\section{Epilayer tilt from unequal populations of $60^\circ$ dislocations}

The Burgers vector of a $60^\circ$ misfit dislocation in a (001) interface has an edge component in the interface, which relieves misfit, and an edge component normal to it, which rotates the lattice. When the two signs of the normal component occur in unequal numbers, the relaxed layer is tilted against its substrate. We derive the tilt first from a Burgers circuit and force balance, and then by summing the elastic fields of the individual lines.

\subsection{Geometry and conventions}

A film of diamond or zincblende structure occupies $0<z<h$ on a substrate of the same structure that fills $z<0$. The surface $z=h$ is flat and free of traction, and the substrate is unstrained and unrotated at great depth. The right-handed axes are
\begin{equation}
\mathbf e_x=\frac{[110]}{\sqrt2},\qquad
\mathbf e_y=\frac{[\bar110]}{\sqrt2},\qquad
\mathbf e_z=[001].
\end{equation}
The misfit $f=(a_{\rm f}-a)/a$ compares the free lattice parameter $a_{\rm f}$ of the film with that of the substrate, $a$. We take $f>0$, so that the coherent film is compressed. Strains and rotations are small and are kept to first order; to this order one Burgers vector length $b=a/\sqrt2$ serves for both crystals.

Let $\mathbf u$ be the displacement from the sites of the substrate lattice, continued into the film, and $\beta_{ij}=\partial_j u_i$ the lattice distortion. The elastic strain $\varepsilon_{ij}$ is the symmetric part of $\beta_{ij}$, with $f$ subtracted from each diagonal element in the film. The lattice rotation in the $xz$ plane is
\begin{equation}
\omega=\tfrac12\,(\beta_{zx}-\beta_{xz}),
\label{eq:omega}
\end{equation}
and it is positive when it turns $\mathbf e_x$ toward $\mathbf e_z$.

One array of straight misfit lines lies in the interface, with line direction $\boldsymbol\xi=\mathbf e_y$. The Burgers vector is defined by $\mathbf b=\oint d\mathbf u$ on a circuit that is right-handed about $\boldsymbol\xi$, so that the circuit runs toward $+x$ above the line and toward $-x$ below it. Four vectors of the type $\tfrac a2\langle101\rangle$ are inclined to the interface and have $b_x>0$, the sign that will be seen to relieve compression. Projection on the axes gives
\begin{equation}
\begin{array}{c|ccc|c}
\mathbf b & b_x & b_y & b_z & \mbox{glide plane}\\ \hline
\tfrac a2[101] & b/2 & -b/2 & +b/\sqrt2 & (11\bar1)\\
\tfrac a2[011] & b/2 & +b/2 & +b/\sqrt2 & (11\bar1)\\
\tfrac a2[10\bar1] & b/2 & -b/2 & -b/\sqrt2 & (111)\\
\tfrac a2[01\bar1] & b/2 & +b/2 & -b/\sqrt2 & (111)
\end{array}
\label{eq:burgers}
\end{equation}
Since $|b_y|=b/2$, each vector makes $60^\circ$ with the line. The sign of $b_z$ identifies the glide plane.

The array has period $\Lambda$, with $N$ lines per period at arbitrary positions $x_j$, and the mean spacing is $D=\Lambda/N$. A fraction $p$ of the lines has $b_z>0$ and a fraction $1-p$ has $b_z<0$. The screw components are taken to cancel within each period. With angle brackets for the average over the lines,
\begin{equation}
\langle b_x\rangle=\frac b2,\qquad
\langle b_y\rangle=0,\qquad
\langle b_z\rangle=(2p-1)\frac{b}{\sqrt2}.
\label{eq:means}
\end{equation}
The distortion and stress are periodic in $x$ and independent of $y$, and $\beta_{iy}=0$ because the substrate fixes the length of the film along the lines. An overbar denotes the average over one period in $x$ at fixed $z$. The relaxed strain $\delta$ and the tilt $\theta$ are defined by
\begin{equation}
\bar\varepsilon_{xx}^{\,\rm film}=-f+\delta,\qquad
\theta=\bar\omega^{\,\rm film}-\bar\omega^{\,\rm sub}.
\label{eq:defs}
\end{equation}
Thus $\delta$ is the strain that this one array relieves in the direction perpendicular to its lines.

\subsection{First derivation: Burgers circuit and force balance}

Take a rectangular circuit of width $\Lambda$ in the $xz$ plane, with its upper side at a height $z_1$ in the film and its lower side at $z_2$ in the substrate. Its vertical sides pass between dislocations. They are one period apart and are traversed in opposite senses, so their contributions cancel. The circuit encloses $N$ lines, and therefore
\begin{equation}
\Lambda\left[\bar\beta_{ix}(z_1)-\bar\beta_{ix}(z_2)\right]=N\langle b_i\rangle .
\label{eq:circuit}
\end{equation}
The right side depends on neither $z_1$ nor $z_2$, so $\bar\beta_{ix}$ is constant within each crystal. It vanishes deep in the substrate and hence throughout the substrate. In the film,
\begin{equation}
\bar\beta_{xx}=\frac{\langle b_x\rangle}{D},\qquad
\bar\beta_{yx}=0,\qquad
\bar\beta_{zx}=\frac{\langle b_z\rangle}{D}.
\label{eq:tangential}
\end{equation}
Because $\bar\varepsilon_{xx}=\bar\beta_{xx}-f$, the first of these relations gives
\begin{equation}
\delta=\frac{\langle b_x\rangle}{D}=\frac{b}{2D}.
\label{eq:delta}
\end{equation}
The third gives the mean slope of the (001) planes of the film. This slope could belong to a shear or to a rotation, since the circuit places no condition on $\beta_{xz}$. Force balance decides between them.

Mechanical equilibrium requires $\partial_x\sigma_{ix}+\partial_z\sigma_{iz}=0$. The first term averages to zero over a period, so $\bar\sigma_{iz}$ is independent of $z$ in each crystal. The traction is continuous across the interface and vanishes at the surface, whence
\begin{equation}
\bar\sigma_{xz}=\bar\sigma_{yz}=\bar\sigma_{zz}=0
\label{eq:free}
\end{equation}
in film and substrate. For a cubic crystal with stiffnesses $C_{11}$, $C_{12}$ and $C_{44}$, Hooke's law for these three components is unchanged by a rotation of the axes about [001]:
\begin{equation}
\sigma_{xz}=2C_{44}\varepsilon_{xz},\qquad
\sigma_{yz}=2C_{44}\varepsilon_{yz},\qquad
\sigma_{zz}=C_{12}(\varepsilon_{xx}+\varepsilon_{yy})+C_{11}\varepsilon_{zz}.
\label{eq:hooke}
\end{equation}
Equations \eqref{eq:free} and \eqref{eq:hooke} give $\bar\varepsilon_{xz}=0$, that is, $\bar\beta_{xz}=-\bar\beta_{zx}$. By Eq.~\eqref{eq:omega} the mean rotation then equals $\bar\beta_{zx}$, which is zero in the substrate and $\langle b_z\rangle/D$ in the film. The slope is therefore a rigid rotation of the mean lattice,
\begin{equation}
\theta=\frac{\langle b_z\rangle}{D}=(2p-1)\frac{b}{\sqrt2\,D}.
\label{eq:thetaD}
\end{equation}
Eliminating $b/D$ with Eq.~\eqref{eq:delta}, we obtain
\begin{equation}
\boxed{\;\theta=\sqrt2\,(2p-1)\,\delta,\qquad |\theta|=\sqrt2\,|2p-1|\,\delta\;}
\label{eq:result}
\end{equation}
with $\theta$ in radians. The tilt axis is parallel to the lines. For $p>1/2$ the (001) planes of the film rise toward $+x$, and its [001] axis leans toward $-x$.

The remaining mean strains of the film are $\bar\varepsilon_{yy}=-f$, $\bar\varepsilon_{xy}=\bar\varepsilon_{yz}=0$ and $\bar\varepsilon_{zz}=(C_{12}/C_{11})(2f-\delta)$. None contains $p$: at fixed $\delta$, the imbalance changes the orientation of the film and leaves its mean strain unchanged.

\subsection{Second derivation: sum of the fields of the lines}

Now treat film and substrate as isotropic, with a common shear modulus $\mu$ and Poisson ratio $\nu$. The coherent state has a uniform biaxial stress in the film and no rotation. To it we add the fields of the lines in an unbounded medium, and then the fields needed to meet the boundary conditions. The screw components displace the material along $y$. In an isotropic body this motion is decoupled from $u_x$ and $u_z$, so it contributes to neither $\omega$ nor $\varepsilon_{xx}$.

\paragraph{One line.} For a line at the origin write $\mathbf r=(x,z)$, $\mathbf b_{\rm e}=(b_x,b_z)$ and $\mathbf t=(-b_z,b_x)$, and let $\varphi$ be the polar angle measured from $+z$ toward $+x$. Volterra's plane-strain solution is
\begin{equation}
\mathbf u=\frac1{2\pi}\left[\mathbf b_{\rm e}\,\varphi
+\frac{1-2\nu}{2(1-\nu)}\,\mathbf t\,\ln\frac rb
-\frac{(\mathbf t\cdot\mathbf r)\,\mathbf r}{2(1-\nu)\,r^2}\right].
\label{eq:volterra}
\end{equation}
The first term increases by $\mathbf b_{\rm e}$ on one circuit, in agreement with our convention. On inserting Eq.~\eqref{eq:volterra} in Eq.~\eqref{eq:omega}, the first term gives $(b_xx+b_zz)/4\pi r^2$. The second and third give the same expression multiplied by $(1-2\nu)/[2(1-\nu)]$ and by $1/[2(1-\nu)]$. These two factors add to one, so the Poisson ratio drops out:
\begin{equation}
\omega=\frac{b_xx+b_zz}{2\pi r^2}.
\label{eq:single}
\end{equation}
With $K=\mu/[2\pi(1-\nu)]$, Hooke's law gives the stresses
\begin{align}
\sigma_{xx}&=K\,\frac{b_xz\,(3x^2+z^2)+b_zx\,(z^2-x^2)}{r^4},\nonumber\\
\sigma_{zz}&=K\,\frac{b_xz\,(z^2-x^2)-b_zx\,(x^2+3z^2)}{r^4},\label{eq:stress}\\
\sigma_{xz}&=K\,\frac{(b_xx+b_zz)(z^2-x^2)}{r^4}.\nonumber
\end{align}

\paragraph{The array.} Line $j$ is repeated at $x_j+n\Lambda$ for all integers $n$. Put $w=x-x_j+iz$ and use the partial-fraction expansion of the cotangent, summed symmetrically in $n$:
\begin{equation}
\sum_n\frac1{w-n\Lambda}=\frac\pi\Lambda\cot\frac{\pi w}\Lambda
=\frac\pi\Lambda\,\frac{\sin X_j-i\sinh Z}{\cosh Z-\cos X_j},
\end{equation}
where $X_j=2\pi(x-x_j)/\Lambda$ and $Z=2\pi z/\Lambda$. The real and imaginary parts are the two sums needed for Eq.~\eqref{eq:single}, and the rotation field of the whole array is
\begin{equation}
\omega=\frac1{2\Lambda}\sum_{j=1}^N
\frac{b_x^{(j)}\sin X_j+b_z^{(j)}\sinh Z}{\cosh Z-\cos X_j}.
\label{eq:array}
\end{equation}
For $z\neq0$, summation of a geometric series shows that
\begin{align}
\frac{\sin X}{\cosh Z-\cos X}&=2\sum_{m=1}^\infty e^{-m|Z|}\sin mX,\nonumber\\
\frac{\sinh Z}{\cosh Z-\cos X}&=\operatorname{sgn}(z)\left[1+2\sum_{m=1}^\infty e^{-m|Z|}\cos mX\right].
\label{eq:fourier}
\end{align}
The positions of the lines enter through harmonics that have zero mean and decay away from the interface. The term that survives averaging is
\begin{equation}
\bar\omega=\frac{\langle b_z\rangle}{2D}\operatorname{sgn}(z).
\label{eq:meanrot}
\end{equation}

The mean stress of a periodic row is $1/\Lambda$ times the integral of Eq.~\eqref{eq:stress} over all $x$, taken between symmetric limits. Terms odd in $x$ drop out, and the even terms follow from
\begin{equation}
\int_{-\infty}^{\infty}\frac{z^2-x^2}{r^4}\,dx=\left[\frac{x}{r^2}\right]_{-\infty}^{\infty}=0,\qquad
\int_{-\infty}^{\infty}\frac{z\,(3x^2+z^2)}{r^4}\,dx=2\pi\operatorname{sgn}(z).
\end{equation}
Hence $\bar\sigma_{zz}=\bar\sigma_{xz}=0$ and $\bar\sigma_{xx}=2\pi K\langle b_x\rangle\operatorname{sgn}(z)/D$. In plane strain this corresponds to
\begin{equation}
\bar\varepsilon_{xx}=\frac{1-\nu}{2\mu}\,\bar\sigma_{xx}
=\frac{\langle b_x\rangle}{2D}\operatorname{sgn}(z).
\label{eq:meanstrain}
\end{equation}

\paragraph{Boundary conditions.} Equations \eqref{eq:meanrot} and \eqref{eq:meanstrain} leave the deep substrate rotated and strained. We add everywhere a rigid rotation $\langle b_z\rangle/2D$ and a uniform plane-strain field with $\sigma_{xx}=2\pi K\langle b_x\rangle/D$. Neither exerts a traction on a plane of constant $z$. Together they cancel the mean values in the substrate and double them in the film.

The tractions left on $z=h$ have zero mean, so they consist of harmonics with wave numbers $k=2\pi m/\Lambda$, $m\ge1$. With $\zeta=z-h$ and $\psi=kx+\psi_0$, each harmonic is removed by Airy stress functions of the form
\begin{equation}
\chi=(A+B\zeta)\,e^{k\zeta}\cos\psi ,
\end{equation}
which are biharmonic and decay into the substrate. Their surface tractions are $\sigma_{zz}=\partial_x^2\chi=-k^2A\cos\psi$ and $\sigma_{xz}=-\partial_x\partial_z\chi=k(kA+B)\sin\psi$. A choice of $A$ and $B$ for each of the phases $\psi_0=0$ and $\pi/2$ therefore cancels any normal and shear traction of wave number $k$. The corresponding displacements are
\begin{align}
2\mu u_x&=-\partial_x\chi+2(1-\nu)B\,e^{k\zeta}\sin\psi,\nonumber\\
2\mu u_z&=-\partial_z\chi+2(1-\nu)B\,e^{k\zeta}\cos\psi,
\end{align}
and their rotation is $\omega=-(1-\nu)(kB/\mu)\,e^{k\zeta}\sin\psi$. Both this rotation and the strain $\partial_xu_x$ average to zero at every height, so the free surface changes neither mean value, whatever the thickness $h$.

The lines thus add a mean strain $\delta=\langle b_x\rangle/D$ to the film and rotate it by $\theta=\langle b_z\rangle/D$. With Eq.~\eqref{eq:means},
\begin{equation}
\theta=\frac{\langle b_z\rangle}{\langle b_x\rangle}\,\delta=\sqrt2\,(2p-1)\,\delta ,
\label{eq:ratio}
\end{equation}
which is Eq.~\eqref{eq:result}, including its sign.

\subsection{A model buffer layer}

Represent an InAlAs buffer on GaAs(001) without miscut by a model zincblende pair with an assumed substrate lattice parameter of 0.56 nm and an assumed misfit of 1.5\,\%. An assumed 80\,\% of the misfit is relieved along $x$ by $60^\circ$ lines. The following numbers belong to this model. The relaxed strain is 1.20\,\%, the Burgers vector has a length of 0.396 nm, and Eq.~\eqref{eq:delta} gives a mean spacing of 16.5 nm.

Let the imbalance, defined as $2p-1$, be 5\,\%, so that $p$ is 0.525. Equation \eqref{eq:result} gives a tilt of 0.849 mrad, or 0.0486 degrees. If all lines had the same sign of $b_z$, the same relaxation would give 0.972 degrees. The stated imbalance is realised by a period of 40 equally spaced lines, with 21 consecutive lines of positive $b_z$ followed by 19 of negative $b_z$. For this array, direct evaluation of Eq.~\eqref{eq:array} at $z=\pm3\Lambda$, above and below the first line, gives a difference in rotation of 0.849 mrad.

How far from the interface does the local rotation settle to its mean? The figure shows Eq.~\eqref{eq:array} plus the rigid rotation $\langle b_z\rangle/2D$ for this array, with $\Lambda=660$ nm and the free surface taken to be far away, along two verticals that pass midway between neighbouring lines near the centre of each group. Close to the interface the rotation reaches many times the tilt and has opposite signs on the two verticals, but the departures from the mean decay over $\Lambda/2\pi=105$ nm, and both curves approach zero in the substrate and $\theta=0.849$ mrad in the film.

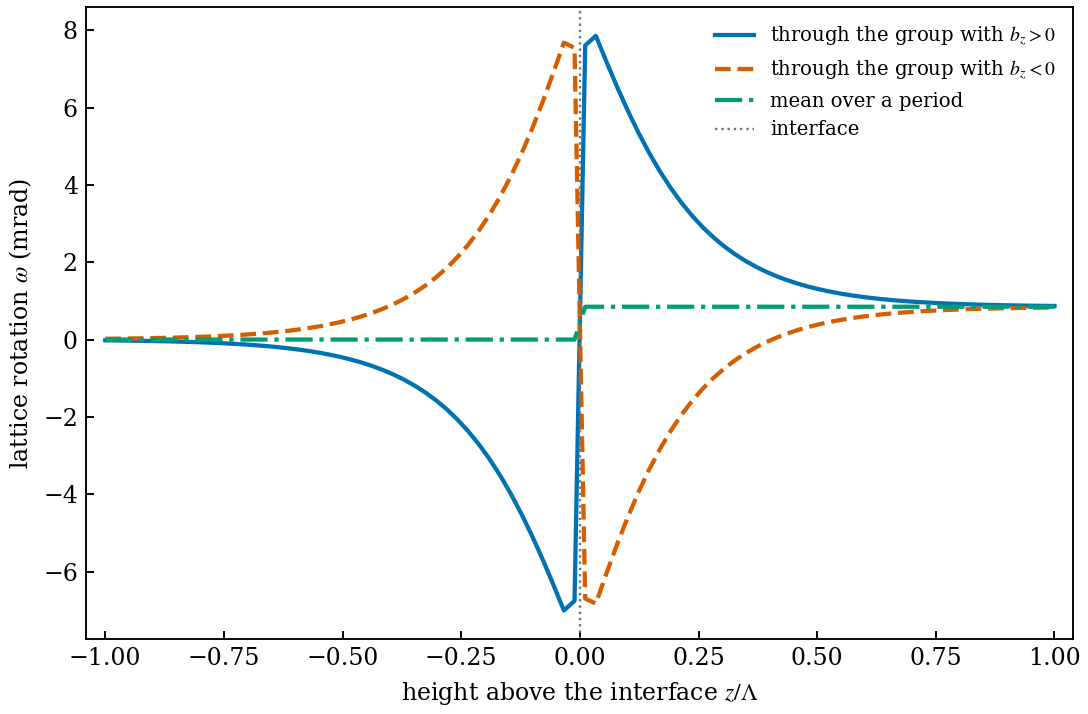

The tilt can be separated from the strain by diffraction. A beam travelling in the $xz$ plane toward $+x$, at a glancing angle $\alpha$ to the (001) planes of the substrate, meets those of the film at $\alpha+\theta$. A symmetric film reflection with Bragg angle $\Theta$ therefore appears at $\alpha=\Theta-\theta$, and after a half turn of the sample about the substrate normal it appears at $\Theta+\theta$. The substrate peak stays in place, so the separation of the peaks changes by $2\theta$, which is 0.0972 degrees in the model.

\subsection{What each route assumes}

Both routes assume small strains and rotations, linear elasticity, a flat traction-free surface, a semi-infinite substrate, and a periodic array of straight lines with the Burgers vectors of Eq.~\eqref{eq:burgers}. Both take $p$ as given. A biaxial misfit stress $\sigma_0$ in the (001) plane exerts the Peach--Koehler force $(\boldsymbol\sigma\cdot\mathbf b)\times\boldsymbol\xi=\sigma_0b_x\mathbf e_z$ per unit length, which is the same for all four vectors. On a substrate without miscut this stress therefore favours neither sign of $b_z$, and the imbalance of the example is an independent datum.

The first route uses the closure failure of a circuit, the averaged equilibrium equation, and the cubic form \eqref{eq:hooke} of Hooke's law. It needs no solution for the field of a line and no description of the core. It admits elastic anisotropy and different stiffnesses in film and substrate, and it shows that the tilt is independent of these stiffnesses, of the thickness and of the positions of the lines. Its results are averages over a period.

The second route assumes an isotropic medium with the same moduli on both sides of the interface, and Volterra lines whose fields superpose. In return it gives the local rotation, Eq.~\eqref{eq:array}, and shows through Eq.~\eqref{eq:fourier} that in the unbounded medium the $m$th harmonic of this rotation decays over a distance $\Lambda/2\pi m$ from the interface. The vanishing of the mean tractions, which the first route takes from equilibrium, here follows from integrating the stresses of the lines.

In both routes the factor $\sqrt2$ in Eq.~\eqref{eq:result} comes from the ratio $|b_z|/b_x$ of the Burgers vectors. Pure edge lines with $\mathbf b=\tfrac a2[110]$ add to the sum of $b_x$ and contribute nothing to the sum of $b_z$; if they are present, $\delta$ in Eq.~\eqref{eq:result} is the part of the relaxation carried by the $60^\circ$ lines. For a film in tension $b_x$ changes sign, and the result holds with $\delta$ as the magnitude of the relieved strain. Finally, a second array along $x$, with its own $p'$ and $\delta'$, gives a rotation about $x$. Small rotations add as vectors, so the total tilt is
\begin{equation}
\theta_{\rm tot}=\sqrt{2\left[(2p-1)^2\delta^2+(2p'-1)^2\delta'^{\,2}\right]}.
\end{equation}
For two arrays with equal relaxation and equal imbalance this is $2|2p-1|\delta$, directed toward an in-plane $\langle100\rangle$ direction, and amounts to 0.0688 degrees in the model.